\section*{Mass as the central charge of the Galilei algebra}

\subsection*{Conventions and statement}

Space has three dimensions. Indices run from 1 to 3, and repeated indices are summed. Transformations are active. A Galilei transformation sends $(\mathbf x,t)$ to $(R\mathbf x+\mathbf v t+\mathbf a,\,t+\tau)$, with $R$ a proper rotation. On quantum states, translations and boosts act as
\begin{equation}
T(\mathbf a)=e^{-i\mathbf a\cdot\mathbf P/\hbar},\qquad B(\mathbf v)=e^{i\mathbf v\cdot\mathbf K/\hbar}.
\label{eq:TB}
\end{equation}
A rotation by $\theta$ about $\mathbf n$ is $e^{-i\theta\,\mathbf n\cdot\mathbf J/\hbar}$, and evolution through a time $\tau$ is $e^{-iH\tau/\hbar}$. Operators on states refer to $t=0$ unless a time is shown.

The brackets of the group itself follow from its action on scalar functions. A translation, a boost and a rotation turn $f(\mathbf x,t)$ into $f(\mathbf x-\mathbf a,t)$, $f(\mathbf x-\mathbf vt,t)$ and $f(R^{-1}\mathbf x,t)$. Evolution through $\tau$ is the time shift by $-\tau$ and gives $f(\mathbf x,t+\tau)$. There $\mathbf P$, $\mathbf K$, $\mathbf J$, $H$ are $-i\hbar\nabla$, $i\hbar t\nabla$, $-i\hbar\,\mathbf x\times\nabla$, $i\hbar\partial_t$, so that
\begin{equation}
[J_i,V_j]=i\hbar\,\epsilon_{ijk}V_k\quad(\mathbf V=\mathbf J,\mathbf P,\mathbf K),\qquad [K_i,H]=i\hbar P_i .
\label{eq:gal}
\end{equation}
All other brackets of the group vanish, $[K_i,P_j]$ among them. Accordingly the sequence translate, boost, translate back, boost back is the identity on spacetime. On states it is the operator
\begin{equation}
\Lambda=B(\mathbf v)^{-1}\,T(\mathbf a)^{-1}\,B(\mathbf v)\,T(\mathbf a),
\label{eq:loop}
\end{equation}
read from right to left. States are rays, so $\Lambda$ may be a phase factor.

\textbf{Result.} After the removable constants are absorbed into the generators, the quantum brackets differ from those of the group in one place:
\begin{equation}
[K_i,P_j]=i\hbar M\delta_{ij}.
\label{eq:central}
\end{equation}
The central charge $M$ commutes with all generators and is the inertial mass. The loop gives
\begin{equation}
\Lambda=e^{iM\mathbf v\cdot\mathbf a/\hbar}.
\label{eq:phase}
\end{equation}
For $M\neq0$ the Casimir operators are
\begin{equation}
M,\qquad W=H-\frac{\mathbf P^2}{2M},\qquad \mathbf S^2,\quad\text{with}\quad \mathbf S=\mathbf J-\frac{\mathbf K\times\mathbf P}{M}.
\label{eq:cas}
\end{equation}

\subsection*{Route I: Jacobi identities}

\textbf{Premise.} Each transformation is represented by a unitary operator, and the group law holds up to a phase. Near the identity the phases are smooth, and the generators share a dense invariant domain. Each commutator then equals that of the group plus a constant multiple of the unit operator.

Abbreviate $\{A_1,A_2\}=[A_1,A_2]/i\hbar$. Ten generators form 45 pairs, so the general ansatz has 45 real constants:
\begin{equation}
\begin{aligned}
\{J_i,J_j\}&=\epsilon_{ijk}(J_k+\alpha_k), & \{J_i,H\}&=\eta_i,\\
\{J_i,P_j\}&=\epsilon_{ijk}P_k+\beta_{ij}, & \{P_i,H\}&=f_i,\\
\{J_i,K_j\}&=\epsilon_{ijk}K_k+\gamma_{ij}, & \{K_i,H\}&=P_i+g_i,\\
\{P_i,P_j\}&=\epsilon_{ijk}\rho_k, & \{K_i,K_j\}&=\epsilon_{ijk}\kappa_k,\\
\{K_i,P_j\}&=m_{ij}. & &
\end{aligned}
\label{eq:ansatz}
\end{equation}
Adding a constant to a generator multiplies its unitary operators by phases and changes no ray. A term that can be removed in this way is called trivial. The constants are further constrained by the Jacobi identity,
\begin{equation}
\{A_1,\{A_2,A_3\}\}=\{\{A_1,A_2\},A_3\}+\{A_2,\{A_1,A_3\}\}.
\label{eq:jacobi}
\end{equation}
Its operator terms cancel because the brackets of the group obey it. Its constant terms give linear conditions.

\textbf{Step 1: rotations.} Rename $J_k+\alpha_k$ as $J_k$. This removes $\alpha_k$ and affects no other bracket. The identity for three $J$'s is then satisfied.

\textbf{Step 2: two rotations and a vector.} For the triple $(J_i,J_j,P_k)$, the constant terms of \eqref{eq:jacobi} are
\begin{equation}
\epsilon_{jkl}\beta_{il}=\epsilon_{ijl}\beta_{lk}+\epsilon_{ikl}\beta_{jl}.
\end{equation}
Contract with $\epsilon_{ijn}$ and use $\epsilon_{ijn}\epsilon_{ikl}=\delta_{jk}\delta_{nl}-\delta_{jl}\delta_{nk}$:
\begin{equation}
\beta_{nk}+\beta_{kn}=\delta_{nk}\,\beta_{ll}.
\end{equation}
The trace reads $2\beta_{ll}=3\beta_{ll}$, so $\beta_{ll}=0$ and $\beta$ is antisymmetric: $\beta_{ij}=\epsilon_{ijk}b_k$. Renaming $P_k+b_k$ as $P_k$ removes it. This shifts $g_i$, for which we keep the same symbol. The same argument with $\mathbf K$ in place of $\mathbf P$ removes $\gamma_{ij}$.

\textbf{Step 3: brackets with $H$.} The triples $(J_i,J_j,H)$, $(J_i,P_j,H)$ and $(J_i,K_j,H)$ give, in turn,
\begin{equation}
0=\epsilon_{ijk}\eta_k,\qquad 0=\epsilon_{ijk}f_k,\qquad \epsilon_{ijk}P_k=\epsilon_{ijk}(P_k+g_k).
\end{equation}
Hence $\eta_i=f_i=g_i=0$.

\textbf{Step 4: one rotation and two vectors.} Let each of $\mathbf V$, $\mathbf V'$ be $\mathbf P$ or $\mathbf K$. Then $\{V_j,V'_k\}=c_{jk}$ is a constant, and the triple $(J_i,V_j,V'_k)$ gives
\begin{equation}
\epsilon_{ijl}\,c_{lk}+\epsilon_{ikl}\,c_{jl}=0 .
\label{eq:inv}
\end{equation}
Contract with $\epsilon_{ijn}$:
\begin{equation}
2c_{nk}+c_{kn}=\delta_{nk}\,c_{ll}.
\end{equation}
The antisymmetric part of this equation says that $c$ is symmetric. The symmetric part then says $c_{nk}=\delta_{nk}c_{ll}/3$, and any multiple of $\delta_{nk}$ does solve \eqref{eq:inv}. The brackets $\{P_j,P_k\}$ and $\{K_j,K_k\}$ are antisymmetric, so $\rho_k=\kappa_k=0$. The mixed bracket has no such restriction, and $m_{ij}=M\delta_{ij}$ survives.

\textbf{Step 5: no further condition.} The remaining triples contain no $J$. In them a double bracket vanishes unless the inner bracket is that of $K$ with $H$ and the outer generator is another $K$. This leaves $(K_i,K_j,H)$, which requires $\{K_i,P_j\}=\{K_j,P_i\}$ and holds for every $M$.

The constant $M$ is not trivial. Shifting generators leaves the left side of \eqref{eq:central} unchanged, and the right side contains no generator to absorb the shift. So the algebra has one nontrivial central extension, up to the value of $M$, and it is \eqref{eq:central}. In the abstract algebra $M$ is an eleventh generator that commutes with the other ten.

\textbf{The loop.} If $[A_1,A_2]$ commutes with $A_1$ and $A_2$, the Baker--Campbell--Hausdorff formula gives
\begin{equation}
e^{A_1}e^{A_2}e^{-A_1}e^{-A_2}=e^{[A_1,A_2]}.
\end{equation}
The loop \eqref{eq:loop} has $A_1=-i\mathbf v\cdot\mathbf K/\hbar$ and $A_2=i\mathbf a\cdot\mathbf P/\hbar$. Therefore
\begin{equation}
[A_1,A_2]=\frac{v_ia_j}{\hbar^2}\,[K_i,P_j]=\frac{iM\,\mathbf v\cdot\mathbf a}{\hbar},
\end{equation}
which proves \eqref{eq:phase}. The nested commutator series for the boosted momentum and energy terminate:
\begin{equation}
B^{-1}\mathbf PB=\mathbf P+M\mathbf v,\qquad B^{-1}HB=H+\mathbf v\cdot\mathbf P+\tfrac12Mv^2 .
\label{eq:boosted}
\end{equation}

\textbf{The Casimirs.} Take $M\neq0$ and define $\mathbf X=\mathbf K/M$. Then
\begin{equation}
[X_i,P_j]=i\hbar\delta_{ij},\qquad [X_i,X_j]=0,\qquad \dot{\mathbf X}=\frac{[\mathbf X,H]}{i\hbar}=\frac{\mathbf P}{M}.
\end{equation}
Thus $\mathbf X$ is a position operator, and $M$ is the ratio of momentum to velocity: the inertial mass.

From \eqref{eq:central}, $[K_i,\mathbf P^2/2M]=i\hbar P_i=[K_i,H]$. So $W$ commutes with $\mathbf K$. It also commutes with $\mathbf P$, $H$ and $\mathbf J$, because $H$ and $\mathbf P^2$ separately do.

The operator $\mathbf L=\mathbf X\times\mathbf P$ has the same commutators with $\mathbf X$ and $\mathbf P$ as $\mathbf J$ has. Hence $\mathbf S=\mathbf J-\mathbf L$ commutes with $\mathbf X$ and $\mathbf P$, and therefore with $\mathbf L$ and with $H=W+\mathbf P^2/2M$. It follows that
\begin{equation}
[S_i,S_j]=[J_i,J_j]-[L_i,L_j]=i\hbar\,\epsilon_{ijk}S_k .
\end{equation}
So $\mathbf S^2$ commutes with $\mathbf S$, with $\mathbf J=\mathbf L+\mathbf S$, and thus with all generators.

The list is complete. At fixed $M\neq0$, use $\mathbf X,\mathbf P,\mathbf S,W$ as generators, and order any polynomial with the $X$'s to the left of the $P$'s. Its commutators with $P_i$ and $X_i$ are proportional to its derivatives with respect to $X_i$ and $P_i$. A Casimir therefore contains neither. What remains is a polynomial in $W$ and $\mathbf S$ that commutes with $\mathbf S$. The Casimirs of $\mathfrak{su}(2)$ are the polynomials in $\mathbf S^2$, so every polynomial Casimir is built from \eqref{eq:cas}.

\subsection*{Route II: covariance of free waves}

\textbf{Premises.} Neither the boost--translation commutator nor the quadratic form of the kinetic energy is assumed. A state is a square-integrable wave function $\psi(\mathbf x,t)$ with $2s+1$ components.

(a) A translation gives $\psi(\mathbf x-\mathbf a,t)$. A rotation gives $D(R)\,\psi(R^{-1}\mathbf x,t)$, where $D$ is the irreducible spin-$s$ representation, with generators $\boldsymbol\Sigma$.

(b) Free solutions are superpositions of the plane waves
\begin{equation}
\psi_{\mathbf p}=u\,e^{i[\mathbf p\cdot\mathbf x-E(\mathbf p)t]/\hbar},
\end{equation}
with $u$ any constant column. The unknown function $E$ is real, smooth and rotation invariant.

(c) A boost carries the probability density and the spin density along with it:
\begin{equation}
(B\psi)(\mathbf x,t)=e^{i\chi(\mathbf x,t;\mathbf v)/\hbar}\,\psi(\mathbf x-\mathbf vt,t).
\label{eq:chi}
\end{equation}
The unknown function $\chi$ is real, smooth, independent of the state, and zero at $\mathbf v=0$.

(d) A boost turns each free plane wave into a free plane wave.

\textbf{Step 1: the phase is linear.} Apply \eqref{eq:chi} to the wave with $\mathbf p=0$. By (d) the result is a plane wave, of some momentum $\mathbf q(\mathbf v)$. Hence
\begin{equation}
\chi=\mathbf q(\mathbf v)\cdot\mathbf x-w(\mathbf v)\,t+\chi_0(\mathbf v),\qquad w=E(\mathbf q)-E(0),
\end{equation}
with $\mathbf q(0)=0$. The term $\chi_0$ is an overall phase of the boost operator. Set it to zero.

\textbf{Step 2: a functional equation.} Now boost a wave of arbitrary $\mathbf p$. The exponent of the result shows momentum $\mathbf p+\mathbf q$ and energy $E(\mathbf p)+\mathbf p\cdot\mathbf v+w$. It is a free wave if and only if
\begin{equation}
E(\mathbf p+\mathbf q)=E(\mathbf p)+\mathbf p\cdot\mathbf v+w .
\label{eq:func}
\end{equation}
Differentiate with respect to $\mathbf p$:
\begin{equation}
\nabla E(\mathbf p+\mathbf q)=\nabla E(\mathbf p)+\mathbf v .
\label{eq:group}
\end{equation}
So the boost adds $\mathbf v$ to the group velocity.

\textbf{Step 3: its solution.} Differentiate \eqref{eq:group} with respect to $v_j$ at $\mathbf v=0$:
\begin{equation}
\frac{\partial^2E}{\partial p_i\,\partial p_k}\,Q_{kj}=\delta_{ij},\qquad Q_{kj}=\left.\frac{\partial q_k}{\partial v_j}\right|_{\mathbf v=0}.
\end{equation}
The matrix $Q$ does not depend on $\mathbf p$. The Hessian of $E$ is therefore constant and invertible, and $E$ is a quadratic polynomial. Rotation invariance removes the linear term and makes the Hessian a nonzero multiple of the unit matrix. Call the multiple $1/M$. Then \eqref{eq:group} fixes $\mathbf q$, and \eqref{eq:func} fixes $w$:
\begin{equation}
E=E_0+\frac{\mathbf p^2}{2M},\qquad \mathbf q=M\mathbf v,\qquad w=\tfrac12Mv^2 .
\label{eq:disp}
\end{equation}
These satisfy \eqref{eq:func} for all $\mathbf p$ and $\mathbf v$. The group velocity is $\mathbf p/M$, so $M$ is the inertial mass. The wave equation and the boost are now determined:
\begin{equation}
i\hbar\,\partial_t\psi=\Big(E_0-\frac{\hbar^2\nabla^2}{2M}\Big)\psi,
\end{equation}
\begin{equation}
(B\psi)(\mathbf x,t)=e^{i(M\mathbf v\cdot\mathbf x-Mv^2t/2)/\hbar}\,\psi(\mathbf x-\mathbf vt,t).
\label{eq:boost}
\end{equation}
Composing two such boosts gives $B(\mathbf v')B(\mathbf v)=B(\mathbf v+\mathbf v')$. In particular $B(\mathbf v)^{-1}=B(-\mathbf v)$.

\textbf{The loop.} Follow a wave function through the four operations at fixed $t$, with the time argument suppressed:
\begin{equation}
\begin{aligned}
\text{translate:}\quad&\psi(\mathbf x-\mathbf a),\\
\text{boost:}\quad&e^{i(M\mathbf v\cdot\mathbf x-Mv^2t/2)/\hbar}\,\psi(\mathbf x-\mathbf vt-\mathbf a),\\
\text{translate back:}\quad&e^{i(M\mathbf v\cdot(\mathbf x+\mathbf a)-Mv^2t/2)/\hbar}\,\psi(\mathbf x-\mathbf vt),\\
\text{boost back:}\quad&e^{iM\mathbf v\cdot\mathbf a/\hbar}\,\psi(\mathbf x).
\end{aligned}
\end{equation}
In the last line, the substitution $\mathbf x\to\mathbf x+\mathbf vt$ adds $Mv^2t$ to the bracket in the exponent, and the prefactor of $B(-\mathbf v)$ adds $-M\mathbf v\cdot\mathbf x-Mv^2t/2$. All dependence on $\mathbf x$ and $t$ cancels. This is \eqref{eq:phase}, for every state and at every time.

Each operator enters $\Lambda$ together with its inverse. No choice of $\chi_0$, or of a phase for $T$, can therefore alter $\Lambda$. The phase is not removable.

\textbf{The algebra.} Expand the transformations to first order in their parameters and compare with \eqref{eq:TB}:
\begin{equation}
\mathbf P=-i\hbar\nabla,\qquad \mathbf K(t)=M\mathbf x-t\mathbf P,\qquad \mathbf J=\mathbf x\times\mathbf P+\boldsymbol\Sigma,\qquad H=E_0+\frac{\mathbf P^2}{2M}.
\label{eq:gen}
\end{equation}
Since $[x_i,-i\hbar\partial_j]=i\hbar\delta_{ij}$, these operators obey \eqref{eq:central} and \eqref{eq:gal}, and their other commutators vanish. Neither $E_0$ nor $s$ appears in a bracket. The single parameter of the algebra is $M$.

\textbf{The Casimirs.} Because $\mathbf P\times\mathbf P=0$, \eqref{eq:gen} gives $\mathbf K\times\mathbf P/M=\mathbf x\times\mathbf P$. Hence
\begin{equation}
W=E_0,\qquad \mathbf S=\boldsymbol\Sigma,\qquad \mathbf S^2=\hbar^2s(s+1).
\end{equation}
The three quantities \eqref{eq:cas} are numbers here: mass, energy at rest and squared spin.

No further label exists. A bounded operator that commutes with all boosts at $t=0$ commutes with every $e^{iM\mathbf v\cdot\mathbf x/\hbar}$, so it is multiplication by a matrix function of $\mathbf x$. If it commutes with translations, the matrix is constant. If it also commutes with rotations, Schur's lemma makes it a multiple of the unit matrix. The representation is thus irreducible, and \eqref{eq:gen} specifies it completely in terms of $M$, $E_0$ and $s$.

\subsection*{Example: an electron}

Treat the electron as a free Galilean particle of mass $M=m_e=$ 9.109 × 10⁻³¹ kg. Take a boost of $v=$ 10⁶ m/s and a parallel translation of $a=$ 1 nm. The loop phase is
\begin{equation}
\varphi=\frac{m_eva}{\hbar}=2\pi\,\frac{a}{\lambda},\qquad \lambda=\frac{2\pi\hbar}{m_ev}.
\end{equation}
The de Broglie wavelength is $\lambda=$ 0.727 nm, so $\varphi=$ 8.64 rad. This is 1.37 turns, or 2.35 rad modulo $2\pi$. Running the loop backwards reverses the sign, and $\mathbf a\perp\mathbf v$ gives zero. By \eqref{eq:boosted}, the boost raises the mean energy of a state of zero mean momentum by 2.84 eV, while $W$ stays the same.

The steepest line in the plot reaches a full turn, $\varphi=2\pi$, at $a=\lambda=$ 0.727 nm, where the loop is again the identity on states. The lines show the electron's loop phase against the parallel translation $a$, for the boost $v=$ 10⁶ m/s and for a half and a quarter of it. Each slope is the momentum that the boost adds, divided by $\hbar$, so at a known boost it measures the central charge $M$.

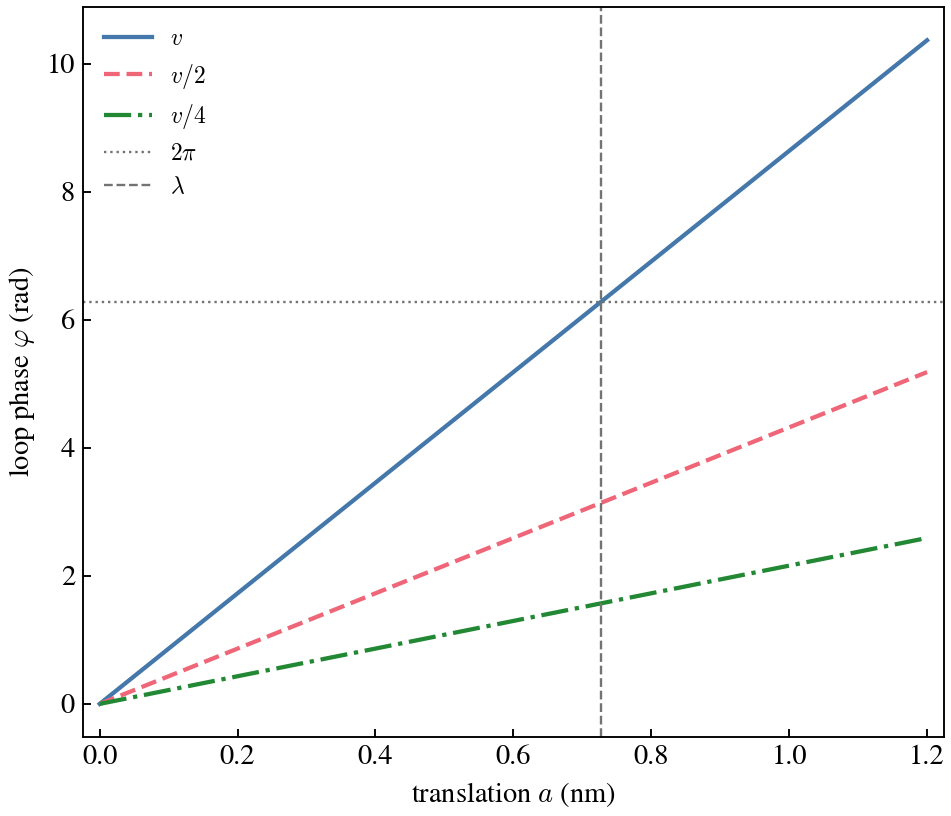

\subsection*{What each route assumes}

\textbf{Route I} assumes a unitary ray representation of the whole connected Galilei group, with the smoothness and domain conditions stated. It assumes no wave function, position operator or equation of motion. Its classification therefore covers composite systems too, with $M$ the total mass and $W$ the internal energy operator.

It takes the phase in the group law to be common to all states. On a superposition of two masses $M_1\neq M_2$, the loop would produce the relative phase $(M_1-M_2)\,\mathbf v\cdot\mathbf a/\hbar$. For suitable $\mathbf v$ and $\mathbf a$ this changes the ray, although the loop is the identity on spacetime. The premise thus excludes such superpositions.

It assumes three space dimensions. In a plane, the condition \eqref{eq:inv} of Step 4 is imposed just for $i=3$ and $j,k\in\{1,2\}$. It then has the additional solution $c_{jk}=\epsilon_{3jk}$, so the argument that removed $[K_1,K_2]$ needs the other two rotations.

It allows $M=0$ in \eqref{eq:central} and \eqref{eq:phase}. The condition $M\neq0$ enters with the division by $M$ in $\mathbf X$, $W$ and $\mathbf S$.

\textbf{Route II} assumes more structure: one free particle, wave functions on space with finitely many components, commuting translations, a smooth isotropic dispersion law, and boosts that act pointwise and preserve plane waves. It uses neither the Jacobi identity nor the Baker--Campbell--Hausdorff formula. It derives $M\neq0$ and the quadratic dispersion law, and it constructs a Hilbert space realisation for each nonzero $M$. Its uniqueness statement holds within premises (a)--(d). That the algebra has no other nontrivial central extension is the result of Route I.

\textbf{Both routes} assume absolute time and Galilean boosts. Neither fixes the zero of $W$: adding a constant to $H$ changes no bracket and multiplies the evolution operator by a phase. Neither fixes the value or the sign of $M$. For $M<0$, \eqref{eq:boosted} and \eqref{eq:disp} each give energies that fall without limit as $v$ or $p$ grows. The further premise that $H$ is bounded below therefore selects $M>0$ among the nonzero masses.